An electron added in orbital $p$ polarizes its surroundings, here within the $G_0W_0$ approximation. In both panels of Fig. 1 its first interaction sends it to $b$ and creates the pair $(a,i)$. In (a) the electron then coasts: $K$ replaces one pair by another without touching the blue line, and the electron moves on to $q$ only by absorbing the second pair. In (b) it reaches $q$ earlier, by creating a second pair, and the two pairs later annihilate each other without it.

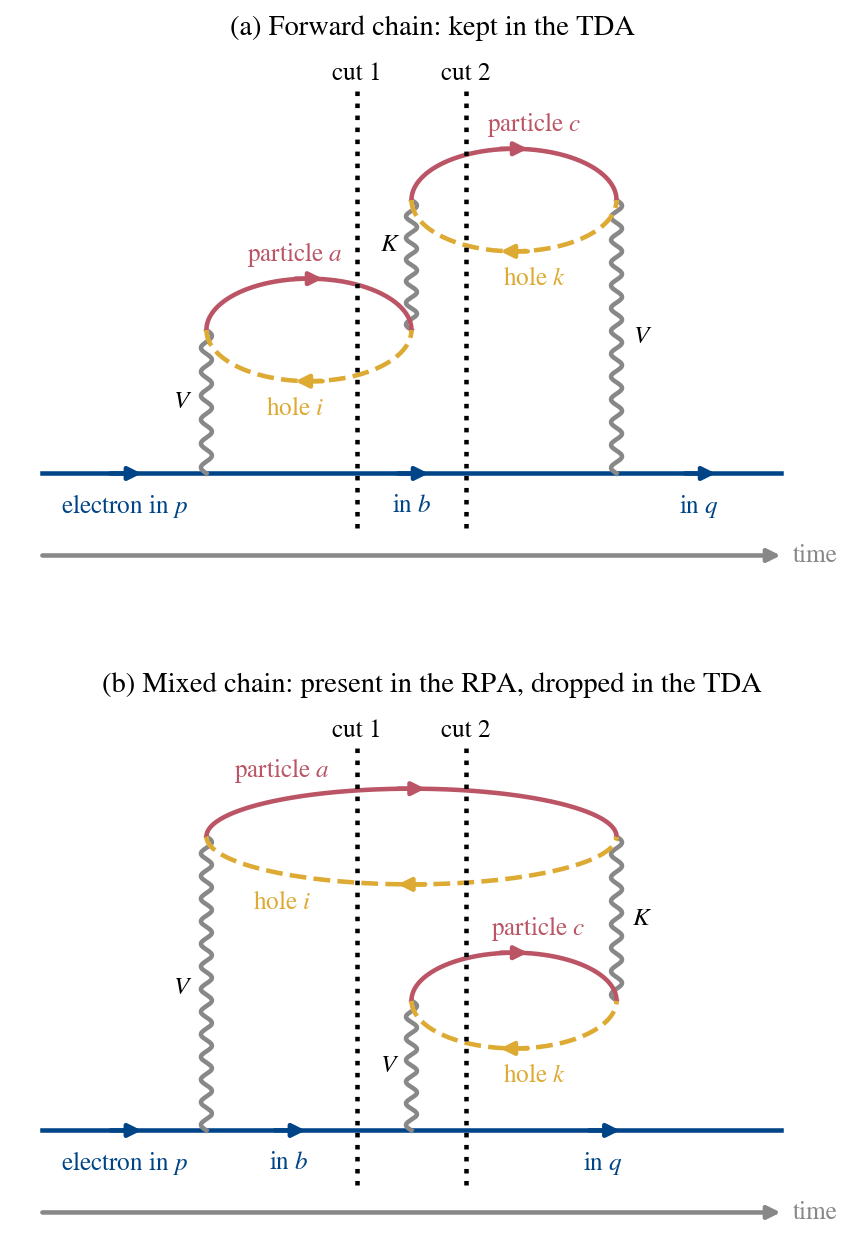

**Figure 1.** Schematic time-ordered diagrams of an added electron (blue) and electron–hole pairs (red solid, yellow dashed). Wavy lines are instantaneous Coulomb interactions: $V$ couples electron and pair, $K$ couples pairs. Dotted cuts mark instants; height has no meaning.

Particles minus holes equals one at every cut, as charge conservation requires, yet one of the four cuts lies outside the two-particle–one-hole space. The Tamm–Dancoff approximation (TDA) drops the chains responsible. The electron's excursion then becomes a static matrix problem, with orbital energies $\varepsilon_a+\varepsilon_b-\varepsilon_i$ on the diagonal and bare Coulomb integrals coupling the pairs. The random-phase approximation (RPA) also permits a static matrix of this size, but its elements require matrix square roots.